## Field singularity at a vertical-sidewall Schottky edge

### Geometry and premises

A metal with a vertical sidewall stands on the flat surface of a semiconductor. A dielectric covers the remaining semiconductor surface and touches the sidewall. The edge is straight and long, so that the potential depends on the two coordinates of the cross-section alone.

Let $r$ be the distance from the edge. The angle $\theta$ starts at the metal sidewall and runs through the dielectric into the semiconductor:

- dielectric, permittivity $\varepsilon_d$: $0<\theta<\pi/2$;
- semiconductor, permittivity $\varepsilon_s$: $\pi/2<\theta<3\pi/2$;
- metal: the remaining quadrant, with its sidewall at $\theta=0$ and its base at $\theta=3\pi/2$.

The premises, for $0<r\le R$, are as follows.

1. Both permittivities are positive constants, and both media are isotropic. Their ratio is $\kappa=\varepsilon_d/\varepsilon_s$.
2. The metal is an equipotential. Potential steps at the three interfaces are compatible, so that subtracting a constant in each medium gives a potential $\psi$ that is continuous and vanishes on both metal faces.
3. The space-charge density $\rho$ is bounded, and the interface between semiconductor and dielectric carries no sheet charge.
4. The potential $\psi$ is bounded.

With $\mathbf E=-\nabla\psi$, Gauss's law reads

$$\nabla\cdot(\varepsilon\nabla\psi)=-\rho. \tag{1}$$

At $\theta=\pi/2$ both $\psi$ and $\varepsilon\,\partial_\theta\psi$ are continuous.

### Angular modes

First set $\rho=0$ and try $\psi=r^{v}\Theta(\theta)$. In each medium Laplace's equation becomes $\Theta''+v^2\Theta=0$. Multiplying by $\varepsilon\Theta$, integrating over both media and using the boundary and interface conditions gives

$$v^2=\frac{\int_0^{3\pi/2}\varepsilon\,\Theta'^2\,d\theta}{\int_0^{3\pi/2}\varepsilon\,\Theta^2\,d\theta}>0 .$$

The value zero is excluded because a constant $\Theta$ that vanishes on the metal is zero everywhere. Hence $v$ is real, and it can be taken positive. The functions that vanish on the two metal faces are

$$\Theta=\begin{cases}A\sin(v\theta), & 0\le\theta\le\pi/2,\\[2pt] B\sin\!\big(v(3\pi/2-\theta)\big), & \pi/2\le\theta\le3\pi/2.\end{cases} \tag{2}$$

Continuity of the potential and of the normal displacement at $\theta=\pi/2$ requires

$$A\sin\frac{v\pi}{2}=B\sin v\pi,\qquad \varepsilon_dA\cos\frac{v\pi}{2}=-\varepsilon_sB\cos v\pi. \tag{3}$$

A nonzero pair $(A,B)$ exists if and only if the determinant of this system vanishes:

$$\varepsilon_s\sin\frac{v\pi}{2}\cos v\pi+\varepsilon_d\cos\frac{v\pi}{2}\sin v\pi=0 .$$

The double-angle formulas turn this condition into

$$\sin\frac{v\pi}{2}\left[(\varepsilon_s+2\varepsilon_d)\cos^2\frac{v\pi}{2}-\varepsilon_s\sin^2\frac{v\pi}{2}\right]=0. \tag{4}$$

If the bracket vanishes, the cosine cannot be zero, since the sine would then be zero too. Division by $\varepsilon_s\cos^2(v\pi/2)$ gives

$$\tan^2\frac{v\pi}{2}=1+2\kappa .$$

The smallest positive root is therefore

$$\boxed{\;\nu=\frac{2}{\pi}\arctan\sqrt{1+\frac{2\varepsilon_d}{\varepsilon_s}}\;} \tag{5}$$

The square root exceeds 1, so $1/2<\nu<1$. The other roots of the bracket are $2k\pm\nu$, and the sine factor adds $v=2k$, with $k$ a positive integer. In ascending order the exponents are

$$v_1=\nu,\quad v_2=2-\nu,\quad v_3=2,\quad v_4=2+\nu,\quad v_5=4-\nu,\quad v_6=4,\ \dots \tag{6}$$

The first exponent lies below 1 and all others lie above it. Since the field of a mode varies as $r^{v-1}$, the first mode alone has a field that diverges at the edge.

### Projection of the full problem

The modes $\Theta_n$ are the eigenfunctions of a regular Sturm–Liouville problem with the positive, piecewise constant weight $\varepsilon$. They are therefore complete and orthogonal. Normalise them by

$$\int_0^{3\pi/2}\varepsilon\,\Theta_m\Theta_n\,d\theta=\delta_{mn},$$

with $\Theta_1>0$ between the metal faces. This sign is possible because $\nu<1$ keeps both sines in (2) positive there, and (3) then gives $A$ and $B$ the same sign.

The amplitudes in (2) are bounded uniformly in $n$. Indeed, for a sector of width $w=\pi/2$ or $w=\pi$,

$$\int_0^w\sin^2(vx)\,dx=\frac w2\left[1-\frac{\sin(2vw)}{2vw}\right]\ge\frac w2\left(1-\frac2\pi\right),$$

because $v>1/2$ implies $2vw>\pi/2$. The normalisation then yields a constant $M$ with $|\Theta_n|\le M$ and $|\Theta_n'|\le v_nM$.

Expand $\psi=\sum_n c_n(r)\Theta_n(\theta)$. Multiply (1) by $\Theta_n$, integrate over $\theta$, and integrate the angular term by parts twice. The boundary and interface terms cancel, which leaves

$$\frac1r\frac{d}{dr}\!\left(r\frac{dc_n}{dr}\right)-\frac{v_n^2}{r^2}c_n=-g_n(r),\qquad g_n=\int_0^{3\pi/2}\rho\,\Theta_n\,d\theta. \tag{7}$$

Bessel's inequality, applied to $\rho/\varepsilon$ with weight $\varepsilon$, gives

$$\sum_n g_n^2\le\int_0^{3\pi/2}\frac{\rho^2}{\varepsilon}\,d\theta\le G^2,$$

where $G$ is finite and independent of $r$ because $\rho$ is bounded.

The homogeneous solutions of (7) are $r^{v_n}$ and $r^{-v_n}$. A particular solution for $n=1,2$, where $v_n<2$, is

$$p_n(r)=\frac1{2v_n}\int_0^r\left[\left(\frac sr\right)^{v_n}-\left(\frac rs\right)^{v_n}\right]s\,g_n(s)\,ds. \tag{8}$$

For $n\ge3$ take

$$p_n(r)=\frac1{2v_n}\left[\int_0^r\left(\frac sr\right)^{v_n}s\,g_n\,ds+\int_r^R\left(\frac rs\right)^{v_n}s\,g_n\,ds\right]. \tag{9}$$

Both formulas follow from variation of parameters. All these $p_n$ are bounded. Since $\psi$ is bounded, $c_n$ is bounded too, and a term in $r^{-v_n}$ is excluded. Thus

$$c_n(r)=a_nr^{v_n}+p_n(r). \tag{10}$$

### Space charge leaves the leading exponent unchanged

The field components of a particular term are, up to sign, $p_n'\Theta_n$ and $p_n\Theta_n'/r$. The task is to bound their sum.

**Modes 1 and 2.** In (8) the integrals of $s^{1+v_n}$ and $s^{1-v_n}$ converge at $s=0$. With $|g_n|\le G$ it follows that $p_n=O(r^2)$ and $p_n'=O(r)$. The field contribution is $O(r)$.

**Mode 3.** Here $v_3=2$, and the second integral in (9) is at most $Gr^2\ln(R/r)$. The field contribution is $O\big(r+r\ln(R/r)\big)$.

**Modes 4 and above.** On differentiating (9), the terms from the integration limits cancel. Each of the two field components is then bounded by

$$\frac{M}{2r}\left[\int_0^r\left(\frac sr\right)^{v_n}s|g_n|\,ds+\int_r^R\left(\frac rs\right)^{v_n}s|g_n|\,ds\right].$$

Sum over $n\ge4$ under the integrals and apply the Cauchy–Schwarz inequality. By (6), these exponents come in triples $2k+\nu$, $2k+2-\nu$, $2k+2$ with $k\ge1$, and none in a triple is below $2k+\nu$. For $0<q<1$ this means

$$\sum_{n\ge4}q^{2v_n}\le 3\sum_{k\ge1}q^{4k+2\nu}=\frac{3\,q^{4+2\nu}}{1-q^4}. \tag{11}$$

Put $q=s/r$ in the first integral and $q=r/s$ in the second. The summed field is at most

$$\frac{\sqrt3}{2}\,MG\,r\int_0^1\frac{q^{3+\nu}+q^{\nu-1}}{\sqrt{1-q^4}}\,dq .$$

This integral converges at both ends, so the contribution is $O(r)$. The same estimate for the tail $n\ge N$ tends to zero as $N\to\infty$ by dominated convergence, which justifies differentiating the series term by term.

**Homogeneous terms.** The numbers $a_nR^{v_n}=c_n(R)-p_n(R)$ are bounded in $n$, because $\psi$ is bounded on the arc $r=R$. For $r\le R/2$ the field of the terms $a_nr^{v_n}\Theta_n$ with $n\ge2$ therefore converges geometrically and is $O(r^{v_2-1})=O(r^{1-\nu})$.

Since $1-\nu<1/2$, the space-charge terms vanish faster than $r^{1-\nu}$ as $r\to0$. Altogether,

$$\mathbf E=-a_1\nabla\!\left[r^{\nu}\Theta_1(\theta)\right]+O(r^{1-\nu}),\qquad r\to0. \tag{12}$$

The leading field varies as $r^{\nu-1}$ whenever $a_1\ne0$. Bounded space charge can alter the coefficient $a_1$ through the solution at larger $r$, but it leaves the exponent (5) unchanged.

### The coefficient at a depleted p-type contact

For a p-type semiconductor depleted under reverse bias, take $\rho\le0$ in the semiconductor and $\rho=0$ in the dielectric. Let $\psi\le0$ on the arc $r=R$, without being zero on the whole arc. Since $\Theta_1>0$, the projection satisfies

$$c_1(R)=\int_0^{3\pi/2}\varepsilon\,\psi\,\Theta_1\,d\theta<0,\qquad g_1\le0 .$$

The bracket in (8) is negative for $s<r$, so $p_1(R)\ge0$. Equation (10) then gives

$$a_1R^{\nu}=c_1(R)-p_1(R)<0 .$$

Under these conditions the coefficient is nonzero and the singularity is present.

### Field magnitudes on the two sides

In the dielectric the leading potential is $a_1A\,r^\nu\sin(\nu\theta)$. Its radial and angular derivatives contain a sine and a cosine of the same argument, and their squares add to a value independent of angle. The same holds in the semiconductor. The leading magnitudes are

$$E_d=\nu|a_1A|\,r^{\nu-1},\qquad E_s=\nu|a_1B|\,r^{\nu-1}.$$

From (3), $B/A=\sin(\nu\pi/2)/\sin(\nu\pi)=1/[2\cos(\nu\pi/2)]$. With $\tan^2(\nu\pi/2)=1+2\kappa$ this becomes

$$\frac{E_s}{E_d}=\sqrt{\frac{1+\kappa}{2}}. \tag{13}$$

For equal permittivities (5) gives $\nu=2/3$ and (13) gives equal fields. As $\kappa\to0$ the exponent of the field tends to $-1/2$, and as $\kappa\to\infty$ it tends to 0. Because the arctangent increases with its argument, a larger $\varepsilon_d/\varepsilon_s$ makes the divergence weaker.

Compared with its two limits, $-1/2$ and 0, the field exponent $\nu-1$ at equal permittivities is $-1/3$ and so lies closer to the lower one. The plot shows the exponent from (5) against $\kappa$, the only parameter on which it depends. The curve leaves the lower limit as $\kappa$ grows and rises steadily towards zero.

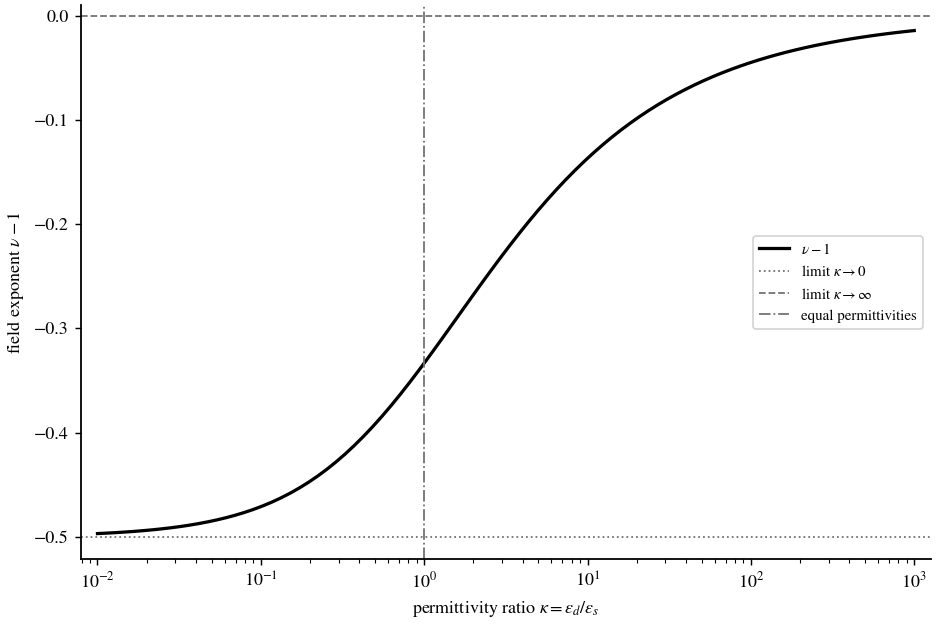

### Numerical illustration: molybdenum on p-type diamond beside Al₂O₃

The molybdenum is treated as the equipotential metal of premise 2. The relative static permittivity of diamond is 5.7 (compiled value, Ioffe Institute). The Al₂O₃ is modelled as an isotropic film with an assumed relative permittivity of 9. The permittivity ratio $\kappa$ is then 1.58. Equation (5) gives a potential exponent $\nu$ of 0.710 and a field exponent $\nu-1$ of −0.290.

To set the scale, the leading field in the diamond is assumed to be 10⁶ V/cm at 100 nm from the edge. Equation (13) gives a ratio $E_s/E_d$ of 1.14, and the power law gives the remaining entries.

| Distance from edge (nm) | Leading field in diamond (V/cm) | Leading field in dielectric (V/cm) |
|---:|---:|---:|
| 100 | 10⁶ | 8.81 × 10⁵ |
| 10 | 1.95 × 10⁶ | 1.72 × 10⁶ |
| 1 | 3.81 × 10⁶ | 3.35 × 10⁶ |

Between the first and the last distance the leading field of this model rises by a factor of 3.81 in both media.